## Appendix: Response of anomalous small-angle scattering to changes in sample and energy

### Question

A model memory oxide contains spherical pores, and each pore holds one concentric Pt nanocrystal. Small-angle X-ray intensities are taken at three energies $E_1<E_2<E_3$ below the Pt L$_3$ edge. In this reference state the step from $E_1$ to $E_3$ changes the intensity by a certain fraction. What are the sign and size of the effect when one condition at a time is altered?

1. The pores are widened around unchanged nanocrystals.
2. The free space in the pores is filled with a Pt-free dielectric whose electron density equals that of the oxide walls.
3. Empty pores of the same radius are added.
4. The energy is moved from $E_3$ to a point $E_4$ above the edge that has the same $f'$ and a larger $f''$.
5. The intensity at $E_2$ is recorded slightly too high, and the three terms of the decomposition are then extracted.

### Premises and conventions

Scattering is single and elastic. Intensities are corrected for absorption, polarisation and fluorescence, and are stated in squared electron units, so that the squared classical electron radius is divided out. The scattering vector has magnitude $q=4\pi\sin\theta/\lambda$, where $2\theta$ is the scattering angle, and amplitudes are $F(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r$ with $q>0$. The atomic factor of Pt at small angles is

$$f(E)=Z+f'(E)+i f''(E),\qquad f''\ge 0 .$$

The factors of all other atoms are taken as real and independent of energy.

### The three terms

Let $F_0$ be the transform of the electron density with every Pt atom counted as $Z$ electrons, and let $v$ be the transform of the number density of Pt atoms. Then $F=F_0+(f'+if'')v$, and

$$|F|^2=|F_0|^2+2f'\,\mathrm{Re}(F_0v^*)+2f''\,\mathrm{Im}(F_0v^*)+(f'^2+f''^2)|v|^2 .$$

Both densities behind $F_0$ and $v$ are real, so $F_0v^*$ turns into its complex conjugate when $\mathbf q$ is replaced by $-\mathbf q$. Its imaginary part is odd and cancels in an isotropic average. With angle brackets for that average,

$$I=A+2f'B+(f'^2+f''^2)\,C,$$

$$A=\langle|F_0|^2\rangle,\quad B=\langle\mathrm{Re}(F_0v^*)\rangle,\quad C=\langle|v|^2\rangle .$$

For every real $t$, $\langle|F_0+tv|^2\rangle=A+2tB+t^2C\ge0$. A quadratic in $t$ that is nowhere negative has no positive discriminant, hence

$$B^2\le AC .$$

Three energies give three linear equations for $A$, $B$ and $C$. With $g_j=f_j'^2+f_j''^2$ their determinant is

$$2\left[(f_2'-f_1')(g_3-g_1)-(f_3'-f_1')(g_2-g_1)\right].$$

It vanishes when the three points $(f_j',g_j)$ lie on one line. For equal $f''$ it becomes $2(f_2'-f_1')(f_3'-f_1')(f_3'-f_2')$, so three different values of $f'$ suffice.

### The model

The parameters of the oxide and the dispersion corrections are assumed, and the results belong to this model.

| Quantity | Value |
|---|---|
| Atomic number $Z$ of Pt | 78 |
| Pt atoms per volume, $n$ (assumed) | 66 nm⁻³ |
| Electrons per volume in the oxide walls, $\rho_m$ (assumed) | 600 nm⁻³ |
| Nanocrystal radius $a$ | 1.5 nm |
| Pore radius $b$ in the reference state | 2 nm |
| Scattering vector $q$ | 0.3 nm⁻¹ |
| $f'$ at $E_1$, $E_2$, $E_3$ (assumed) | −6, −10, −16 |
| $f''$ at $E_1$, $E_2$, $E_3$ (assumed equal) | 4 |

Pore positions are uncorrelated, so the intensities of the pores add. All intensities below are given per loaded pore. A sphere of radius $R$ has the transform

$$V(R)=\int_0^R 4\pi r^2\,\frac{\sin qr}{qr}\,dr=\frac{4\pi}{q^3}\,(\sin qR-qR\cos qR).$$

Densities are counted relative to the walls, because a uniform background does not contribute at $q>0$. A pore that is empty apart from its nanocrystal then has

$$v=nV(a),\qquad F_0=Zv-w,\qquad w=\rho_mV(b).$$

Here $w$ is the weighted number of wall electrons that the pore displaces. Define the net surplus of electrons per Pt atom at $E_1$,

$$s=Z+f_1'-\frac{w}{v},$$

and the size of the dispersion step, $d=f_1'-f_3'>0$. Since $f''$ is the same at both energies, $I(E_1)=v^2(s^2+f''^2)$ and $I(E_3)=v^2[(s-d)^2+f''^2]$. The fractional response to the energy step is therefore

$$\eta=\frac{I(E_3)}{I(E_1)}-1=-\frac{d\,(2s-d)}{s^2+f''^2}.$$

The intensity falls for $s>d/2$ and rises for $s<d/2$.

### Prediction by reasoning

**Reference state.** The step to $E_3$ takes effective electrons away from Pt. If Pt outweighs the displaced oxide even at $E_3$, that is, for $s>d$, this reduces an existing surplus, and the intensity falls.

**Change 1, wider pores.** Since $dV/dR=4\pi R\sin(qR)/q$ is positive for $qR<\pi$, a wider pore displaces more weighted oxide electrons. Once $w$ exceeds the contribution of Pt, the loaded pore is a net deficit. Taking effective electrons away from Pt deepens this deficit, so the response changes sign and the intensity rises. The sign changes at $s=d/2$, that is, where

$$\rho_mV(b)=\left(Z+\frac{f_1'+f_3'}{2}\right)nV(a).$$

**Change 2, filled pores.** The filling removes the contrast between pore space and walls. What remains displaced is the oxide in the volume of the nanocrystal, so $w$ drops to $\rho_mV(a)$ and $s$ grows. The fractional loss $-\eta$ has the derivative

$$\frac{d(-\eta)}{ds}=-\frac{2d\,[s(s-d)-f''^2]}{(s^2+f''^2)^2},$$

which is negative when $s>d$ and $s(s-d)>f''^2$. Both conditions hold in the reference state and continue to hold as $s$ grows. The response thus stays negative and becomes weaker.

**Change 3, added empty pores.** An empty pore contains no Pt. It adds $w^2$ to $A$ and nothing to $B$ or $C$. The absolute difference $I(E_3)-I(E_1)$ is unchanged, while the intensity to which it is referred grows. The fractional response keeps its sign and shrinks.

**Change 4, larger $f''$ at equal $f'$.** The first two terms stay fixed. The intensity rises by $(f_4''^2-f_3''^2)\,C$, whatever the sign of $B$.

**Change 5, a high reading at $E_2$.** At constant $f''$ the intensity is a parabola in $f'$ with curvature $2C$. Here $f_2'$ lies between $f_1'$ and $f_3'$. Raising the middle point of an upward-curved parabola flattens it, so the extracted $C$ is too small. For a fractional error $\delta$,

$$\Delta C=\frac{\delta\,I(E_2)}{(f_2'-f_1')(f_2'-f_3')},$$

and the denominator is negative.

### Prediction by calculation

For the energy step from $E_1$ to $E_3$ the model gives the following responses. In change 1 the pore radius becomes 4 nm. In change 3 there are 5 empty pores for each loaded one.

| State | $I(E_1)$ | $I(E_3)$ | $\eta$ in % |
|---|---|---|---|
| Reference | 2.17 × 10⁹ | 1.40 × 10⁹ | −35.3 |
| 1: wider pores | 5.34 × 10⁹ | 6.76 × 10⁹ | 26.5 |
| 2: filled pores | 3.32 × 10⁹ | 2.35 × 10⁹ | −29.1 |
| 3: added empty pores | 4.05 × 10⁹ | 3.28 × 10⁹ | −18.9 |

**Change 1.** The surplus $s$ goes from 50.8 to −79.9 electrons per Pt atom. The response passes through zero at a pore radius of 2.98 nm, which lies between the two radii considered. A rise in intensity towards the edge is thus compatible with unchanged nanocrystals, because the cross term $B$ carries the sign of the whole loaded pore.

The curves of $I(E_1)$ and $I(E_3)$ per loaded pore cross between their minima as the pore radius $b$ grows, with $a=$ 1.5 nm, $q=$ 0.3 nm⁻¹ and $f''=$ 4 held fixed. Below the marked radius the intensity is lower at $E_3$ than at $E_1$, and above it the order is reversed.

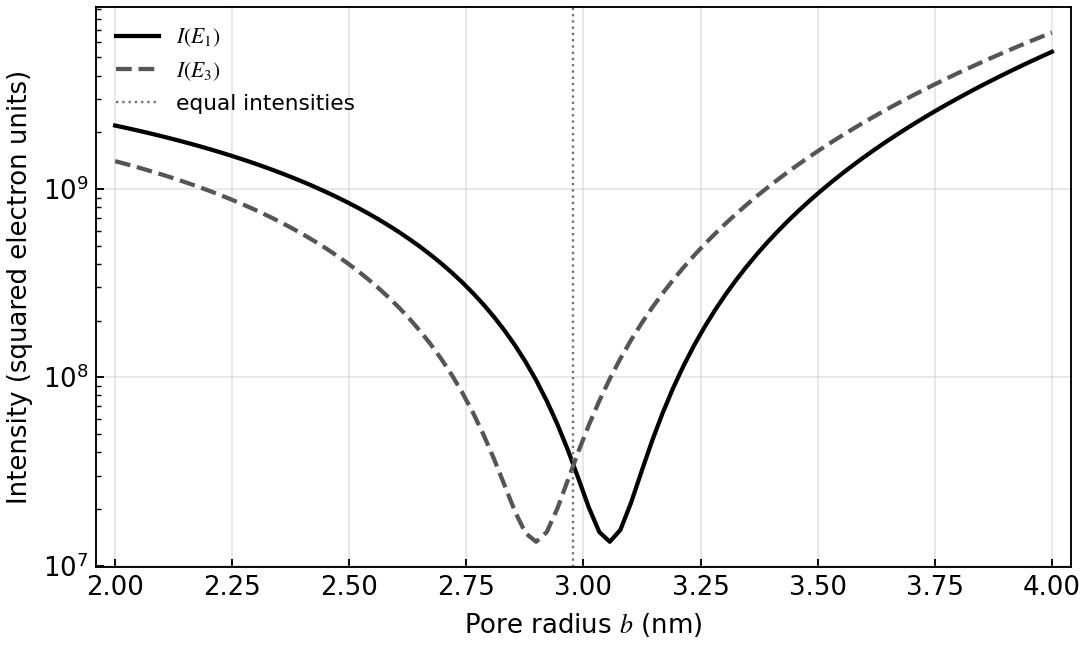

**Change 2.** The filled sample has two phases, Pt and oxide. Write $\Delta\rho_0$ for their difference in electron density with Pt counted as $Z$, $\Delta n$ for their difference in Pt number density, and $P$ for the averaged squared transform of the nanocrystal shape. Then

$$\sqrt I=\sqrt P\,\sqrt{(\Delta\rho_0+f'\Delta n)^2+f''^2\Delta n^2}.$$

For $\Delta n>0$, $\Delta\rho_0+f'\Delta n>0$ and fixed $f''$, the slope is

$$\frac{d\sqrt I}{df'}=\frac{\sqrt P\,\Delta n}{\sqrt{1+\varepsilon^2}},\qquad \varepsilon=\frac{f''\Delta n}{\Delta\rho_0+f'\Delta n}.$$

If $\varepsilon^2$ is dropped, $\sqrt I$ is a straight line in $f'$ whose slope divided by its value at $f'=0$ is $\Delta n/\Delta\rho_0$. The composition difference alone does not fix the slope on an absolute scale, because $\sqrt P$ enters too.

In the model $\Delta n=n$ and $\Delta\rho_0=Zn-\rho_m$. Between $E_1$ and $E_3$ the reduction of the slope by $\varepsilon$ is largest at $E_3$, where it amounts to 0.28 %. The straight line predicts a response of $(1-d/s)^2-1$, or −29.3 %, against −29.1 % from the full expression.

**Change 3.** The ratio $B^2/(AC)$ is 1 in the reference state, because there $F_0$ is a real multiple of $v$ for every pore. The empty pores lower it to 0.589. 

**Change 4.** With an assumed $f''$ of 10 at $E_4$, the intensity rises by 5.00 % relative to $E_3$. Dividing the absolute rise by $f_4''^2-f_3''^2$ gives $C$ directly from two intensities.

**Change 5.** The exact reference intensities return $A=$ 2.70 × 10⁹, $B=$ 4.75 × 10⁷ and $C=$ 8.36 × 10⁵. A reading at $E_2$ that is 0.1 % too high changes the extracted $C$ by −9.19 %. The extracted terms then have $B^2/(AC)=$ 1.06. This exceeds the upper limit of 1, so the inequality exposes the faulty reading in this case.

### Answer

| Change | Quantity | Effect |
|---|---|---|
| 1: wider pores | $\eta$ | from −35.3 % to 26.5 %, sign reversed |
| 2: filled pores | $\eta$ | from −35.3 % to −29.1 %, weaker |
| 3: added empty pores | $\eta$ | from −35.3 % to −18.9 %, weaker |
| 4: larger $f''$ | $I$ relative to $I(E_3)$ | change of 5.00 %, a rise |
| 5: high reading at $E_2$ | extracted $C$ | change of −9.19 %, a fall |